Appendix: Tight-binding parameters of Bernal bilayer graphene from two band energies and one dimer weight

A.1 Model and data

Near a K point, Bernal bilayer graphene is modelled with one orthonormal π orbital per site. The non-dimer sites A1 and B2 form block A and have energy zero. The dimer sites B1 and A2 form block B, have energy Δ and are coupled by γ₁ > 0. Within the layers, A1–B1 has the matrix element u e^(−iφ) and B2–A2 has u e^(iφ), where u = ħvk, k is the distance from K and φ its direction. Other couplings and any potential difference between the layers are set to zero, and |Δ| < γ₁ is assumed.

The following data were made for this exercise and rounded as the output of a band calculation would be. They refer to k = 0.15 nm⁻¹, taken as free of error.

Lowest conduction energy: a = 25.3 ± 0.1 meV
Highest valence energy: −b, with b = 23.0 ± 0.1 meV
Weight of the conduction state on the dimer sites: d = 0.062 ± 0.001

The ± values are independent standard uncertainties.

Problem. Find v, γ₁, Δ and the mass m = γ₁/(2v²), with their uncertainties.

A.2 Downfolding

Let c_A and c_B be the parts of an eigenvector on the two blocks. The B rows of the eigenvalue equation give c_B = (E − H_BB)⁻¹ H_BA c_A, provided E is not an eigenvalue of H_BB. Insertion into the A rows gives H_eff(E) c_A = E c_A, with

H_eff(E) = H_AA + H_AB (E − H_BB)⁻¹ H_BA.

Here H_AA = 0, and the matrix has

diagonal elements: u²(E − Δ)/[(E − Δ)² − γ₁²]
A1–B2 element: u²γ₁ e^(−2iφ)/[(E − Δ)² − γ₁²].

Its eigenvectors (e^(−iφ), s e^(iφ))/√2, s = ±1, do not depend on E. The eigenvalues are u²/(E − ε_s) with ε_s = Δ + sγ₁, so

E(E − ε_s) = u².

Each s gives one positive and one negative root, whose sum is ε_s. Since ε₋ < 0 < ε₊, the root nearer zero is positive for s = −1 and negative for s = +1. These roots are a and −b:

γ₁ − Δ = u²/a − a,  γ₁ + Δ = u²/b − b.

The weight supplies the third equation. Because c_B†c_B = c_A†(S − 1)c_A with S(E) = 1 − dH_eff/dE, the weight on A is c_A†c_A/(c_A†S c_A), with S taken at the band energy. In the conduction channel S = 1 + u²/(a − ε₋)² = 1 + a²/u², hence 1 − d = 1/S and

u² = a²(1 − d)/d.

A.3 Solution

With q = u²/(ab) = (a/b)(1 − d)/d, half the sum and half the difference of the two band equations give

γ₁ = (a + b)(q − 1)/2
Δ = (a − b)(q + 1)/2
v = (a/ħk) √[(1 − d)/d]
m = (ħ²k²/4)(1/a + 1/b)(1 − 1/q).

For k → 0 the bands are u²/(γ₁ − Δ) and −u²/(γ₁ + Δ), so m is the mean of the electron and hole masses (γ₁ ∓ Δ)/(2v²).

A.4 Propagation of errors

To first order,

δq/q = δa/a − δb/b − δd/[d(1 − d)]
δv/v = δa/a − δd/[2d(1 − d)]
δγ₁ = (q − 1)(δa + δb)/2 + (a + b)δq/2
δΔ = (q + 1)(δa − δb)/2 + (a − b)δq/2
δm/m = −(b δa/a + a δb/b)/(a + b) + (δq/q)/(q − 1).

After δq is inserted, the coefficients of δa, δb and δd are collected, multiplied by the standard uncertainties and added in quadrature. With q = 16.6:

v = 9.97 × 10⁵ m/s, uncertainty 9400 m/s
γ₁ = 378 meV, uncertainty 7.4 meV
Δ = 20.3 meV, uncertainty 1.4 meV
m = 0.0334 mₑ, uncertainty 1.1 × 10⁻⁴ mₑ

These values satisfy |Δ| < γ₁.

An error in d changes ln γ₁ by −q δd/[(q − 1)d(1 − d)], but ln m by a q-th of that, because the shifts of γ₁ and v² largely cancel. The relative uncertainty of m is therefore 0.32 %. Treating the errors of γ₁ and v as independent would give 2.7 %.

Dimer weight d is varied in the figure while a = 25.3 meV and b = 23.0 meV are held fixed; γ₁, v² and m are each divided by their value at d = 0.062. The curves of γ₁ and v² fall almost together as d grows, so m, which depends on their ratio, changes far less.

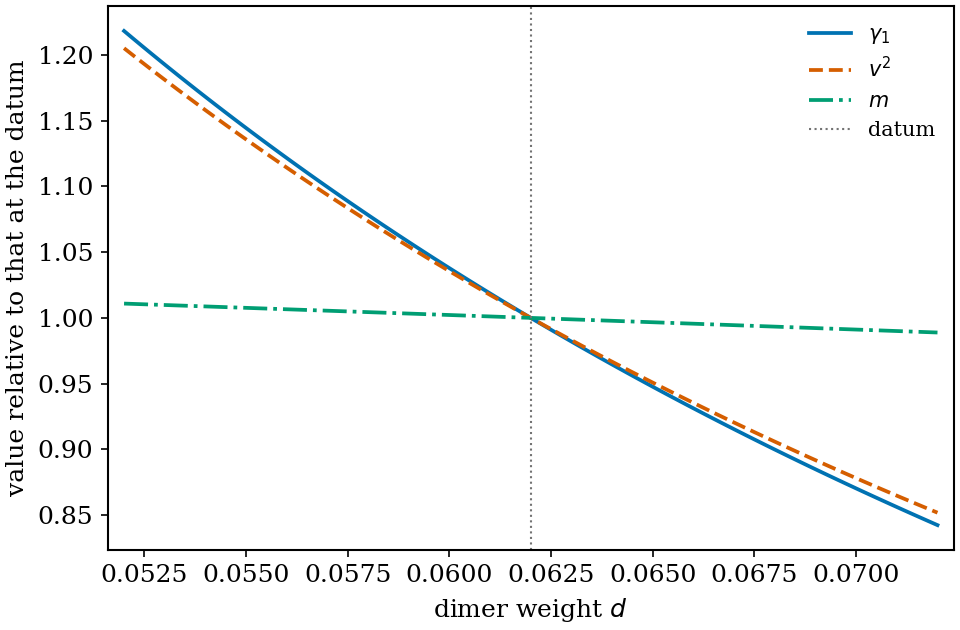

A.5 Check by linearisation

Expanding H_eff about E₀ = 0 to first order gives H_eff(0)c_A = E S₀c_A, with S₀ = S(0). In the conduction channel

E = [u²/(γ₁ − Δ)]/S₀,  S₀ = 1 + u²/(γ₁ − Δ)².

The inferred parameters give u²/(γ₁ − Δ) = 27.1 meV without the overlap and 25.2 meV after division by S₀ = 1.076. The second value is closer to the datum a = 25.3 meV. The full four-site matrix with the same parameters returns a, −b and d.